# Why the curvature of the current vanishes at zero voltage

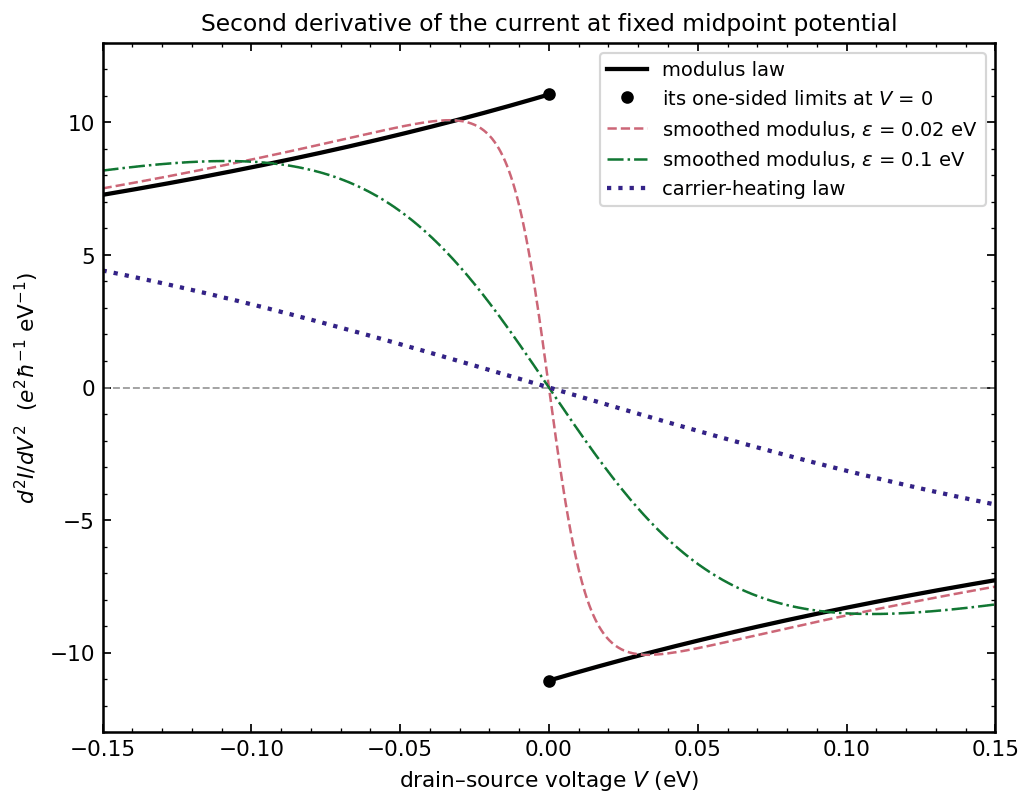

Exchanging the two ends of a symmetric transistor reverses its current $I$. At fixed midpoint potential, $I$ is therefore an odd function of the voltage $V$, and so is $d^2I/dV^2$. An odd function that is continuous at the origin must be zero there. The black curve is odd too, but it escapes by jumping: this model transistor has a current reduced by the factor $1/(1+|V|/V_c)$, with $V_c$ constant, and $|V|$ has a corner.

The dotted law has no corner because its carriers slow down by heating. The power they take from a weak field grows as the field squared, so the first correction to the current is cubic and its curvature passes linearly through zero.

Rounding the corner over a voltage $\varepsilon$ also restores the zero, but look at the slope there. Note the depth of the dotted curve at $V=0.05$ eV. The green curve reaches that depth near 0.01 eV, so it starts about five times as steeply. The dashed curve, with $\varepsilon$ five times smaller, is about five times steeper again. This slope fixes the cubic term, and with it the distortion of weak signals under balanced drive. Symmetry and continuity force the zero; the slope comes from carrier heating in the dotted law, from $\varepsilon$ in the rounded one.